# Barrier of a C54 lens between C49 and a C40 template

Dear Clara,

A C54 TiSi₂ nucleus that forms where C49 TiSi₂ meets a C40 (Ti,Mo)Si₂ template creates two interfaces and destroys one. The barrier depends on all three.

**Model and conventions.** Parent 1 is C49 and parent 2 is C40. The energies per area are $s_1$ for C54/C49, $s_2$ for C54/C40 and $s_{12}$ for C49/C40. All three are isotropic, and the rim of the nucleus carries no line energy. C54 forms from C49 material; the template keeps its amount and rearranges around the nucleus without stress or further interface cost. Each unit volume of C54 then releases the same free energy $g>0$, whichever side of the old interface it occupies.

The nucleus is a lens made of two spherical caps with a common rim of radius $r$. Cap $i$ has sphere radius $R_i$, height $h_i$ and contact angle $a_i$, measured inside the nucleus between the old interface plane and the cap. Hence $r=R_i\sin a_i$ and $h_i=R_i(1-\cos a_i)$. I assume $|s_1-s_2|<s_{12}<s_1+s_2$, so that the three energies form the sides of a triangle.

## An attempt that is wrong

**The derivation in this section contains an error, and its result is false.**

The balance of interface tensions at the rim, along and normal to the old interface, gives

$$s_1\cos a_1+s_2\cos a_2=s_{12},\qquad s_1\sin a_1=s_2\sin a_2 .$$

The second relation and the common rim allow $R_i=s_i\rho$, with one free scale $\rho$. A cap has volume $\tfrac{4\pi}{3}R_i^3f(a_i)$ and area $2\pi R_i^2(1-\cos a_i)$, where

$$f(a)=\tfrac14(2+\cos a)(1-\cos a)^2 .$$

Define

$$\Phi=s_1^3f(a_1)+s_2^3f(a_2),\qquad \Psi=s_1^3(1-\cos a_1)+s_2^3(1-\cos a_2).$$

The nucleus gains volume energy and pays for its two caps:

$$\Delta G_{\text{wrong}}=-\tfrac{4\pi}{3}g\rho^3\Phi+2\pi\rho^2\Psi .\tag{A}$$

Its maximum lies at $\rho=\Psi/(g\Phi)$, which gives

$$W_{\text{wrong}}=\frac{2\pi}{3g^2}\,\frac{\Psi^3}{\Phi^2}\qquad\text{(false)}.$$

## The symptom

Let $s_{12}$ approach $s_1+s_2$ at fixed $s_1$ and $s_2$. Both angles go to zero, and so does $q=s_1\sin a_1=s_2\sin a_2$. To leading order,

$$\Psi\to\tfrac12q^2(s_1+s_2),\qquad \Phi\to\tfrac{3}{16}q^4\left(\frac1{s_1}+\frac1{s_2}\right),$$

and therefore

$$W_{\text{wrong}}\to\frac{64\pi}{27}\,\frac{(s_1+s_2)\,s_1^2s_2^2}{g^2q^2}\to\infty .$$

In the same limit, replacing an area $A$ of the old interface by a flat C54 layer changes the interface energy by $(s_1+s_2-s_{12})A$, which goes to zero. An infinite barrier contradicts this vanishing cost.

A second symptom needs no limit. Let $s_{\min}$ be the smaller of $s_1$ and $s_2$. The cap energy in (A) is at least $s_{\min}$ times the lens area, and by the isoperimetric theorem that area is at least the area of a sphere of equal volume. Thus $W_{\text{wrong}}$ is at least the barrier $16\pi s_{\min}^3/(3g^2)$ of a full sphere inside one parent. According to (A), the old interface could never help nucleation, however large its energy.

## The faulty line

The fault is line (A). The lens removes a disc of C49/C40 interface of area $\pi r^2$, and its energy $s_{12}\pi r^2$ must be subtracted. The attempt used $s_{12}$ to fix the angles and then left it out of the energy.

## The mended derivation

Take $r$, $h_1$ and $h_2$ as independent variables. A cap has volume $\pi h_i(3r^2+h_i^2)/6$ and area $\pi(r^2+h_i^2)$, so

$$\Delta G=-g\sum_{i=1}^{2}\frac{\pi h_i(3r^2+h_i^2)}{6}+\sum_{i=1}^{2}s_i\,\pi(r^2+h_i^2)-s_{12}\,\pi r^2 .\tag{B}$$

**Stationarity in $h_i$** gives $g(r^2+h_i^2)=4s_ih_i$. Since $R_i=(r^2+h_i^2)/(2h_i)$,

$$R_i=\frac{2s_i}{g}.$$

The common rim, $R_1\sin a_1=R_2\sin a_2$, then gives $s_1\sin a_1=s_2\sin a_2$.

**Stationarity in $r$** gives $g(h_1+h_2)=2(s_1+s_2-s_{12})$. Inserting $h_i=(2s_i/g)(1-\cos a_i)$ yields $s_1\cos a_1+s_2\cos a_2=s_{12}$. The credit in (B) is thus what produces the tension balance along the interface.

**The barrier** follows from scaling. Let $V$ be the lens volume and $E$ the net interface energy in (B). Under a common stretch of all lengths, $E$ grows as the square and $V$ as the cube, so stationarity requires $2E=3gV$. Hence $W=E-gV=gV/2$. With $V=\tfrac{4\pi}{3}(2/g)^3\Phi$,

$$\boxed{W=\frac{16\pi}{3g^2}\left[s_1^3f(a_1)+s_2^3f(a_2)\right]}$$

**The stationary point is a pass.** In the order $(h_1,h_2,r)$ the matrix of second derivatives there is

$$\begin{pmatrix}2\pi s_1\cos a_1&0&-\pi gr\\0&2\pi s_2\cos a_2&-\pi gr\\-\pi gr&-\pi gr&0\end{pmatrix}.$$

Its trace is $2\pi s_{12}>0$ and its determinant is $-2\pi s_{12}(\pi gr)^2<0$. It therefore has one negative and two positive eigenvalues: a single direction leads downhill, as a barrier between no nucleus and a growing one requires.

**The symptom is gone.** As $s_{12}\to s_1+s_2$,

$$W\to\frac{\pi q^4}{g^2}\left(\frac1{s_1}+\frac1{s_2}\right)\to0 .$$

## Size of the error for C54 between C49 and C40

The following inputs are assumed model parameters: $s_1$ = 0.3 J/m², $s_2$ = 0.2 J/m², $s_{12}$ = 0.4 J/m² and $g$ = 2 × 10⁸ J/m³. The numbers below belong to this model. The cosine rule for the tension triangle gives

$$\cos a_1=\frac{s_{12}^2+s_1^2-s_2^2}{2s_1s_{12}},\qquad \cos a_2=\frac{s_{12}^2+s_2^2-s_1^2}{2s_2s_{12}},$$

so $a_1$ = 29.0° and $a_2$ = 46.6°. The critical lens has a rim radius of 1.45 nm and a total thickness of 1 nm.

| Quantity | Barrier (eV) | Barrier / $k_BT$ at 1000 K |
|---|---|---|
| Lens, interface credited | 2.17 | 25.1 |
| Lens, credit forgotten (false) | 96.6 | 1120 |
| Full sphere inside C40 | 20.9 | 243 |

The ratio of the two lens results is

$$\frac{W_{\text{wrong}}}{W}=\left(\frac{\Psi}{2\Phi}\right)^3,$$

which equals 44.6 here. The cube arises because the false interface energy is too large by the factor $\Psi/(2\Phi)$ = 3.55 at every size, and the barrier at fixed shape and $g$ scales as the cube of that energy. Put the other way, the destroyed C49/C40 disc pays for 71.8 % of the cap energy.

The slip also reverses the conclusion about the template. With the credit, the lens has a lower barrier than the sphere inside C40; without it, a higher one. In this model the template interface promotes C54, and the energy of the interface it destroys is the reason.

The C49/C40 interface energy $s_{12}$ is varied here, with $s_1$ = 0.3 J/m², $s_2$ = 0.2 J/m² and $g$ = 2 × 10⁸ J/m³ held fixed. Both lens results start near the barrier of the full sphere inside C40 and then separate: as $s_{12}$ grows towards $s_1+s_2$, the credited barrier falls towards zero, while the false one climbs ever higher.

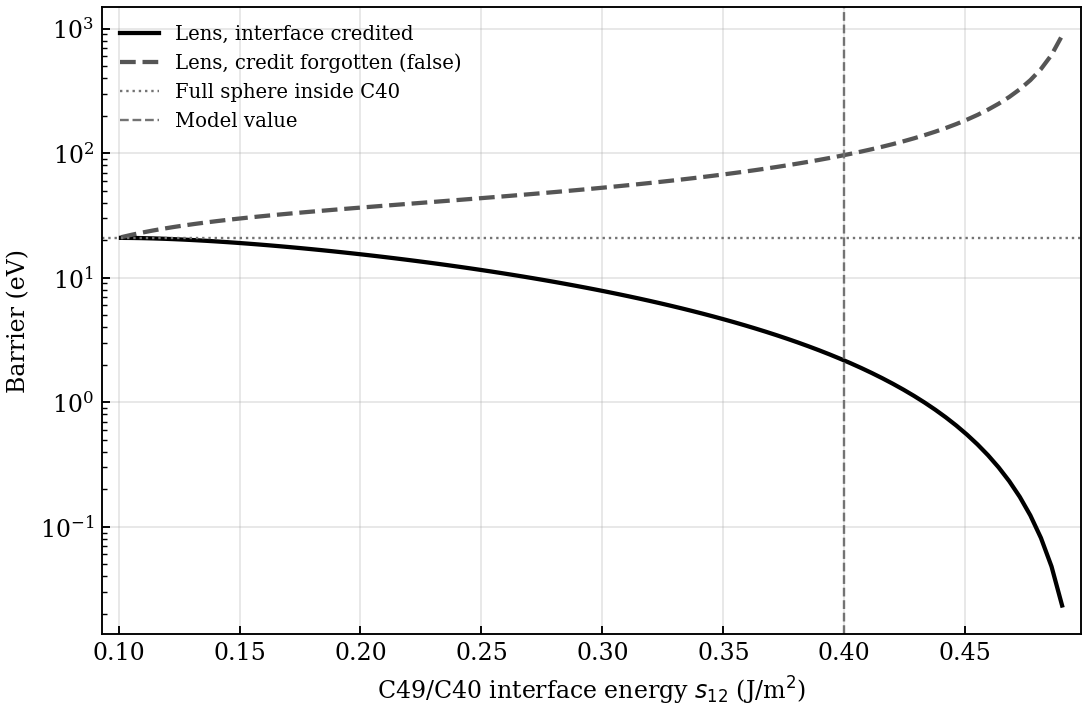

Yours,
Martin